# Galvanic area law: when the nobler film dissolves too

**Premises.** A titanium glue layer (exposed area $A_a$) surrounds a tungsten plug (exposed area $A_c$) in fluoride-bearing slurry; $r=A_c/A_a$. In the model:

- Ti is active and is the anode.
- The pair exchanges no current with other conductors and has one electrode potential.
- Each partial reaction follows a Tafel law, with slopes $b$ per factor e of current.
- One oxidant is reduced on both metals, with the same slope $b_c$.

Measure the potential $\eta$ from the corrosion potential of uncoupled Ti, whose corrosion current density is $i_0$. The magnitudes of the current densities are:

| Surface | Anodic | Cathodic |
|---|---|---|
| Ti | $i_0e^{\eta/b_a}$ | $i_0e^{-\eta/b_c}$ |
| W | $m\,i_0e^{\eta/b_w}$ | $k\,i_0e^{-\eta/b_c}$ |

Coupling multiplies Ti dissolution by $G=e^{\eta/b_a}$. With $s=b_a/b_w$ and $q=b_a/b_c$, equal total anodic and cathodic currents require

$$G+mr\,G^{s}=(1+kr)\,G^{-q}.\tag{1}$$

**Where the assumption enters.** An inert plug means $m=0$. Then $G^{1+q}=1+kr$, so

$$G_0=(1+kr)^p,\qquad p=\frac1{1+q}=\frac{b_c}{b_a+b_c}.$$

A diffusion-limited cathode has a potential-independent current: $b_c\to\infty$ gives the linear catchment law $G_0=1+kr$, with $k$ the ratio of limiting current densities.

**First correction.** Keep $m>0$. Multiplying (1) by $G^q$ gives $G^{1+q}(1+mr\,G^{s-1})=1+kr$, hence

$$G=G_0\,(1+mr\,G^{s-1})^{-p}.$$

So $G<G_0$: tungsten oxidation supplies some of the electrons the oxidant takes. To first order in $m$, put $G_0$ inside the bracket and expand:

$$\boxed{\frac{G}{G_0}\simeq1-p\,\varepsilon,\qquad \varepsilon=mr\,G_0^{\,s-1}}$$

Here $\varepsilon$ is the ratio of W to Ti anodic current at the uncorrected potential; the expansion requires $\varepsilon\ll1$. For equal anodic slopes no expansion is needed: $G=[(1+kr)/(1+mr)]^p$.

**Link to nobility.** Uncoupled W corrodes at $\eta=\Delta E$, where its two partial currents are equal:

$$m=k\exp\left[-\Delta E\left(\frac1{b_w}+\frac1{b_c}\right)\right].\tag{2}$$

W is nobler, $\Delta E>0$, when $m<k$. Rearrange (1):

$$G-G^{-q}=r\,(kG^{-q}-mG^s).$$

The left side rises with $G$ and vanishes at $G=1$. The right side falls and vanishes at

$$G_\infty=(k/m)^{1/(s+q)}=e^{\Delta E/b_a}.$$

Thus $1<G<G_\infty$. As $r\to\infty$, $G$ saturates at $G_\infty$, whereas $G_0$ grows without bound.

**Size for a model plug.** All parameters are assumed, so the results are the model's: plug radius $a$ = 50 nm, Ti ring width $t$ = 5 nm, $k$ = 5, $b_a$ = 60 mV, $b_w$ = 40 mV, $b_c$ = 50 mV, and the three gaps $\Delta E$ below. For a flush surface $r=a^2/[t(2a+t)]$ = 4.76. Then $p$ = 0.455 and $G_0$ = 4.30. The last two columns come from solving (1) numerically.

| $\Delta E$ (mV) | $\varepsilon$ | First-order reduction $p\varepsilon$ (%) | Full reduction $1-G/G_0$ (%) | $G$ |
|---|---|---|---|---|
| 100 | 0.549 | 24.9 | 16.8 | 3.58 |
| 150 | 0.0578 | 2.63 | 2.49 | 4.20 |
| 200 | 0.00610 | 0.277 | 0.275 | 4.29 |

The first-order term overstates the reduction in each row. By (2), it stays below a tolerance $\delta$ when

$$\Delta E>\frac{b_wb_c}{b_w+b_c}\ln\frac{p\,k\,r\,G_0^{\,s-1}}{\delta}.$$

For $\delta$ = 1 %, this plug needs a gap above 171 mV.

The area ratio $r$ is varied in the plot, which compares the solution of (1) for the three gaps with the inert-plug law $G_0$, at the same $k$ and Tafel slopes; the vertical line marks the model plug, $r$ = 4.76. While $G_0$ keeps growing, $G$ levels off toward $G_\infty=e^{\Delta E/b_a}$, which is 5.29, 12.2 and 28.0 for $\Delta E$ = 100, 150 and 200 mV. The nobler the plug, the larger the area ratio up to which it can be treated as inert.

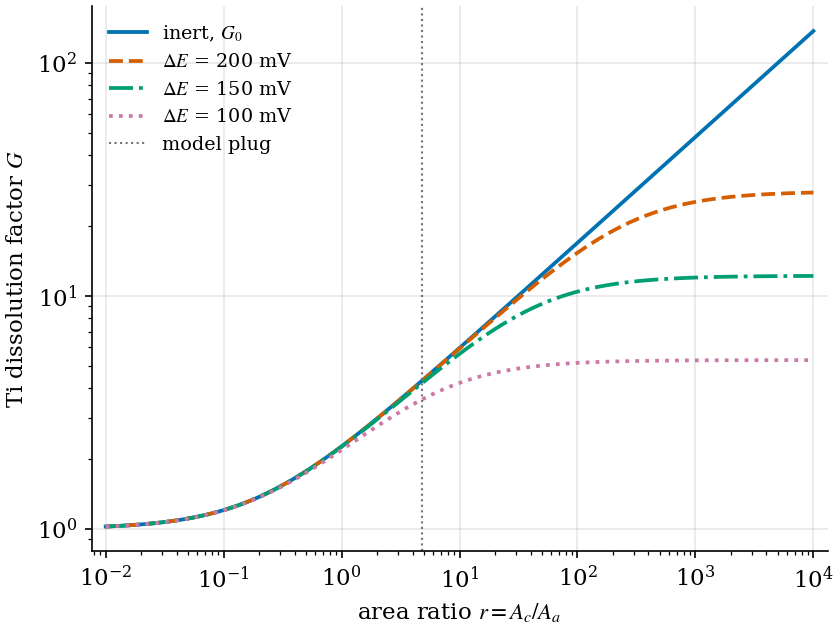

